EFFECTIVE INDEX AND MARCATILI METHODS AS BOUNDS ON β²

1. Premises and notation

- Lossless guide, uniform along z. Field ψ(x,y) exp[i(βz − ωt)], vacuum wavelength λ, k₀ = 2π/λ.
- Core: |x| < W/2 and |y| < H/2, index n₁. Everywhere else: index n₂, with n₁ > n₂ > 0. Write D = n₁² − n₂².
- Scalar model: ψ and its gradient are continuous, and

  ∂²ψ/∂x² + ∂²ψ/∂y² + k₀² n²(x,y) ψ = β² ψ.   (1)

- Fundamental mode: the guided mode with the largest β². Guided means square-integrable with β² > k₀² n₂².

Multiply (1) by ψ, integrate over the plane, and integrate the derivative terms by parts. The boundary terms vanish for a guided mode. Hence β² = R[ψ], where

  R[φ] = ∫∫ (k₀² n² φ² − |∇φ|²) dx dy / ∫∫ φ² dx dy.   (2)

Rayleigh–Ritz principle: for real φ with φ and ∇φ square-integrable, the supremum of R is the top of the spectrum of the operator in (1). The core is bounded, so the continuum ends at k₀² n₂². If some φ gives R[φ] > k₀² n₂², the supremum is therefore an eigenvalue, and it belongs to the fundamental mode. Consequences:

- any trial φ gives a lower bound, R[φ] ≤ β²;
- a number that no R[φ] exceeds is an upper bound.

2. The symmetric slab

Both methods use the one-dimensional problem

  f″ + k₀² m²(t) f = k₀² N² f,   (3)

with m = m_a for |t| < d/2, m = m_b outside, and m_a > m_b.

Even solution: f = cos κt inside, f = cos(κd/2) exp[−γ(|t| − d/2)] outside, with κ² = k₀²(m_a² − N²) and γ² = k₀²(N² − m_b²). Define

  u = κd/2,  w = γd/2,  v = (k₀d/2) √(m_a² − m_b²),  so u² + w² = v².

Continuity of f′/f at t = d/2 gives w = u tan u. For 0 < u < π/2 this is equivalent to u²/cos²u = v², that is

  u = v cos u.   (4)

The function u − v cos u increases from −v at u = 0 to π/2 at u = π/2. So (4) has one root there for every v > 0. The corresponding f is positive everywhere. Its normalised index is

  b = (N² − m_b²)/(m_a² − m_b²) = 1 − u²/v².   (5)

Core fraction Γ = ∫_core f² dt / ∫ f² dt. The core integral is (d/2)[1 + sin(2u)/(2u)]; the two tails give (d/2) cos²u / w. Insert cos²u = u²/v² and sin(2u)/(2u) = w/v²:

  core: (d/2)(1 + w/v²);  total: (d/2)[1 + (w² + u²)/(v²w)] = (d/2)(1 + 1/w).

Therefore

  Γ = w(v² + w) / [v²(1 + w)].   (6)

Slab inequality. Let φ(t) and φ′(t) be square-integrable. Since f > 0, write φ = f g. Then

  φ′² = f² g′² + (f f′ g²)′ − f f″ g².

By (3), f f″ g² = k₀²(N² − m²) φ². The total derivative integrates to zero, because f f′ g² = (f′/f) φ², f′/f is bounded, and φ → 0 at both ends. Hence

  ∫ (k₀² m² φ² − φ′²) dt = k₀² N² ∫ φ² dt − ∫ f² g′² dt ≤ k₀² N² ∫ φ² dt.   (7)

Equality requires g constant, so φ ∝ f. Thus f is the fundamental slab mode.

3. Marcatili's method: lower bound

Let n_x(x) be the slab profile with n₁ for |x| < W/2 and n₂ outside. Let n_y(y) be the same with H. Their fundamental modes are X(x) and Y(y), with indices N_x, N_y, normalised indices b_x, b_y and core fractions Γ_x, Γ_y. Take the separable profile

  n_M² = n_x²(x) + n_y²(y) − n₁².   (8)

Region by region:

- core: n₁²;
- four side regions: n₂²;
- four corners: 2n₂² − n₁².

For ψ_M = X Y, equation (3) gives X″/X = k₀²(N_x² − n_x²) and Y″/Y = k₀²(N_y² − n_y²). Add these and k₀² n_M². The position-dependent terms cancel:

  β_M² = k₀² (N_x² + N_y² − n₁²).   (9)

The true profile differs from n_M² in the corners alone:

  δn² = n² − n_M² = n₂² − (2n₂² − n₁²) = D in the corners, 0 elsewhere.

Put ψ_M into R. Profile n_M² contributes β_M²; the difference contributes k₀²⟨δn²⟩, averaged with weight ψ_M². The weight factorises, so the corner share is (1 − Γ_x)(1 − Γ_y):

  β² ≥ β_M² + k₀²⟨δn²⟩ = β_M² + k₀² D (1 − Γ_x)(1 − Γ_y) > β_M².   (10)

Marcatili's β_M² is a lower bound, and its corrected value is a higher lower bound.

The added term is also the first-order perturbation. Set n_s² = n_M² + s δn², with eigenvalue β_s² and mode ψ_s. The spectrum of the separable problem consists of sums of the two slab spectra. Each slab has an isolated, nondegenerate top, so β_M² is isolated and nondegenerate, and β_s² is differentiable at s = 0. Differentiate the mode equation there:

  (∇² + k₀² n_M² − β_M²) ∂ψ_s/∂s = (dβ_s²/ds − k₀² δn²) ψ_M.

Multiply by ψ_M and integrate. Green's theorem makes the left side zero, so dβ_s²/ds = k₀²⟨δn²⟩ at s = 0.

4. Effective index method: upper bound

Step 1, vertical slices at fixed x:

- |x| < W/2: the slice is the slab n_y(y), so N_in = N_y.
- |x| > W/2: the slice is uniform, so N_out = n₂, the upper edge of its continuum.

Step 2, lateral slab: index N(x) = N_in for |x| < W/2 and N_out outside. Let X_E be its fundamental mode, with β_E² as the value of k₀²N² in (3), normalised index b_E and core fraction Γ_E.

Proof of the bound. Take any trial φ(x,y). For almost every x,

  ∫ [k₀² n² φ² − (∂φ/∂y)²] dy ≤ k₀² N(x)² ∫ φ² dy.   (11)

Inside |x| < W/2 this is (7). Outside it follows from −(∂φ/∂y)² ≤ 0. Integrate (11) over x and subtract ∫∫ (∂φ/∂x)² dx dy from both sides. Then apply (7) to the lateral slab at each y:

  ∫∫ (k₀² n² φ² − |∇φ|²) dx dy ≤ ∫∫ [k₀² N(x)² φ² − (∂φ/∂x)²] dx dy ≤ β_E² ∫∫ φ² dx dy.

So R[φ] ≤ β_E² for every φ, and β² ≤ β_E².

Equality is impossible for a guided mode. The second step would need φ = c(y) X_E(x). The first would need ∂φ/∂y = 0 for |x| > W/2, where X_E > 0. Then c is constant, and square-integrability forces c = 0. Hence

  β² < β_E².   (12)

Exchanging x and y in the argument gives a second upper bound; the smaller one may be used.

5. The separable profile behind the effective index method

The product ψ_E = X_E(x) Y(y) solves (1) with eigenvalue β_E² for the profile

  n_E² = N(x)² + n_y²(y) − N_y².   (13)

Check: X_E″/X_E = β_E² − k₀² N(x)² and Y″/Y = k₀²(N_y² − n_y²); adding k₀² n_E² leaves β_E².

For |x| < W/2, n_E² equals the true profile. For |x| > W/2:

- beside the core, |y| < H/2: n_E² = n₂² + (n₁² − N_y²), above n₂²;
- in the corners, |y| > H/2: n_E² = n₂² − (N_y² − n₂²), below n₂².

Since n_E² − n² changes sign, comparing profiles point by point does not prove (12). The slice argument does.

First correction. For |x| > W/2, n² − n_E² = N_y² − n_y². The mean of n_y² over Y² is n₂² + DΓ_y, and N_y² = n₂² + D b_y. Therefore

  k₀²⟨n² − n_E²⟩ = −k₀² D (1 − Γ_E)(Γ_y − b_y).   (14)

Multiply the slab equation for Y by Y and integrate: k₀² D(Γ_y − b_y) = ∫ Y′² dy / ∫ Y² dy > 0. So the correction is negative. Because R[ψ_E] = β_E² + k₀²⟨n² − n_E²⟩, the corrected value is no longer an upper bound but a lower one.

6. Result in normalised form

Let B = (β²/k₀² − n₂²)/D. Then:

- Marcatili: B_M = b_x + b_y − 1.
- Marcatili, corrected: L_M = B_M + (1 − Γ_x)(1 − Γ_y).
- Effective index: B_E = b_y b_E, since N_in² − n₂² = D b_y.
- Effective index, corrected: L_E = B_E − (1 − Γ_E)(Γ_y − b_y).

  B_M < L_M ≤ B < B_E  and  L_E ≤ B.   (15)

7. Single lateral mode

Odd slab modes have f = sin κt inside, and matching gives w = −u cot u. With w > 0, the lowest interval is π/2 < u < π, where the condition becomes v = u/sin u. This function increases from π/2 without limit, so an odd mode exists there if and only if v > π/2. Further even modes need u > π, and further odd modes need u > 3π/2; since v > u, both need larger v. A slab thus guides one mode if and only if v ≤ π/2.

For the lateral slab, v = (k₀W/2) √(N_in² − N_out²). With the vertical fundamental mode, the effective index method predicts a single lateral mode for

  W ≤ λ / [2 √(N_in² − N_out²)].   (16)

At equality the odd mode is at cut-off, with γ = 0, and is not guided.

8. Illustration: Ge-doped silica square channel

Model: a Ge-doped silica core with W = H = 6 µm, surrounded by silica, at λ = 1.55 µm. Assumed indices: n₁ = 1.450 and n₂ = 1.445. The results below belong to this model.

Slab step, the same for x and y:

- D = 0.01448, v = 1.463.
- Root of (4): u = 0.9044; w = u tan u = 1.150.
- b = 0.6179, Γ = 0.8223.

Lateral step of the effective index method:

- v_E = v√b = 1.150, u_E = 0.8007, w_E = 0.8256.
- b_E = 0.5153, Γ_E = 0.7345.

Results, with β/k₀ = √(n₂² + BD):

- Marcatili: B_M = 0.2358, β/k₀ = 1.44618, β² = 34.367 µm⁻².
- Marcatili, corrected: L_M = 0.2674, β/k₀ = 1.44634, β² = 34.374 µm⁻².
- Effective index: B_E = 0.3184, β/k₀ = 1.44659, β² = 34.387 µm⁻².
- Effective index, corrected: L_E = 0.2641, a lower bound below L_M here.

L_M is positive, so the fundamental mode is guided. Its B lies between 0.2674 and 0.3184, which fixes β/k₀ within an interval of width 2.6 × 10⁻⁴.

The gap between the upper bound B_E and the lower bounds narrows as the core grows. The curves show B_E, L_M and B_M against the side W = H of a square core, with λ = 1.55 µm, n₁ = 1.450 and n₂ = 1.445 held fixed. The exact B lies between the curves of L_M and B_E.

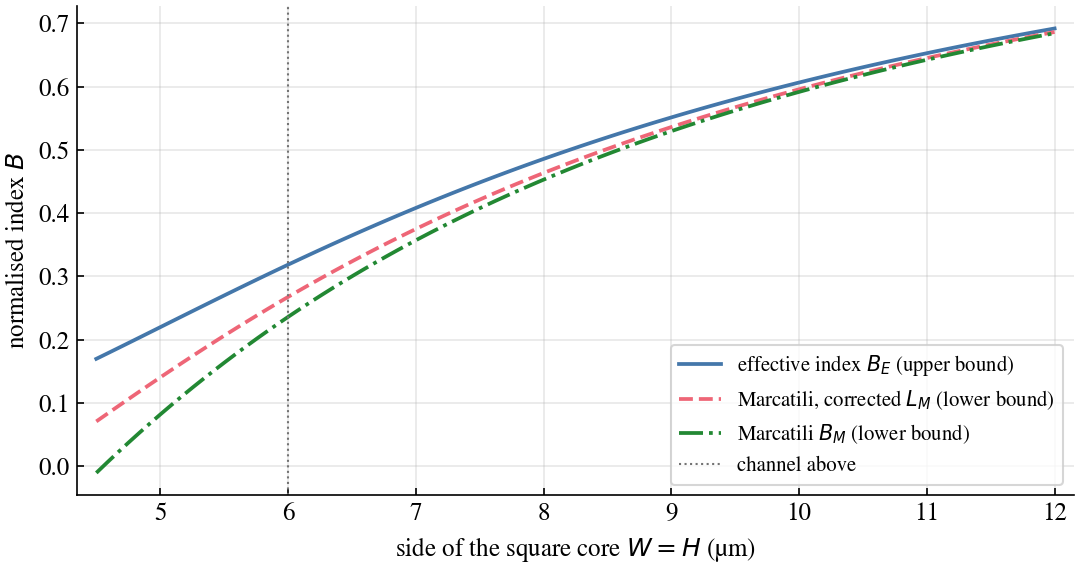

Single-mode check: N_in = 1.44809 and N_out = n₂ give a limiting width of 8.19 µm. The channel is narrower, so the method predicts one lateral mode. Also v < π/2, so the vertical slab guides one mode.